You can get the spread of bond distances from peak heights alone, provided you compute the pair distribution $g(r)$ with several broadenings $\sigma$. For a nearly Gaussian shell of intrinsic width $w$, the variances add, and the peak height falls as $1/\sqrt{w^2+\sigma^2}$. So plot the inverse square of the height against $\sigma^2$ and follow the line down to zero.

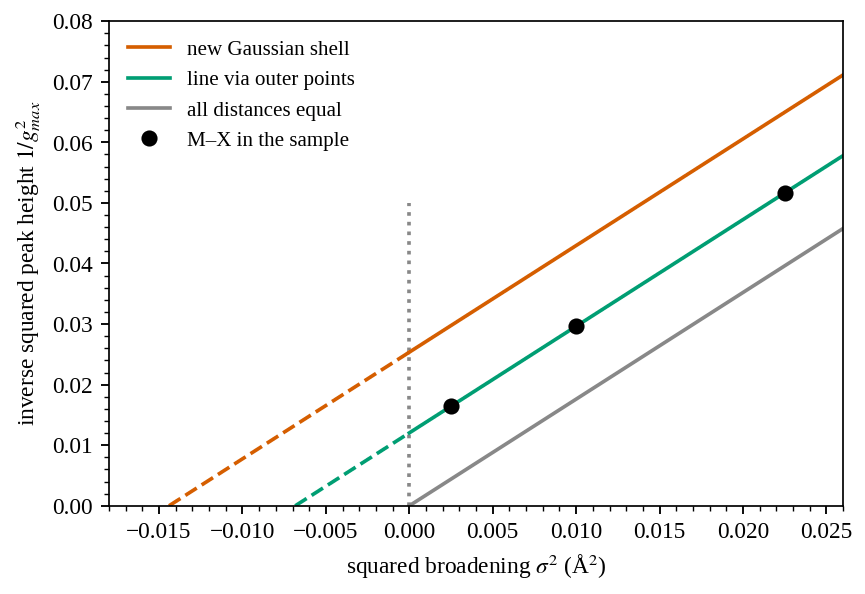

The black points come from the first M–X peak in one quenched computer model of an amorphous oxide M₂X₃, with a generic pair potential. The teal line was fixed by the outer two points, so the middle one is a real test of the law. Follow the dashed part to the horizontal axis: it arrives near $-0.007$ Å$^2$. That crossing is $-w^2$, hence $w\approx\sqrt{0.007}\approx 0.08$ Å. Treat this as the width of the peak's core; a tail of longer distances hardly affects the maximum.

The slope carries separate information. For $Z$ neighbours around distance $d$, with number density $\rho$ of the neighbour species,

$$\frac{1}{g_{max}^2}\approx 2\pi\left(\frac{4\pi d^2\rho}{Z}\right)^2(\sigma^2+w^2).$$

This lets you decide why one peak is lower than another, which a single height can't tell you. At fixed $d$ and $\rho$:

- **Wider spread, same $Z$:** the line shifts sideways, parallel to itself.
- **Fewer neighbours, same $w$:** the line gets steeper, pivoting about its crossing with the horizontal axis. Halving $Z$ makes the slope four times as large.

Now try the orange line, a hypothetical shell with the same $d$ and $\rho$ as the sample. Which of the two changes turns teal into orange? Then read off its $w$. To check your answer, go to $\sigma=w$ on the solid orange line: the ordinate there should be twice its value at the dotted line, because the peak has lost a factor $\sqrt2$ in height.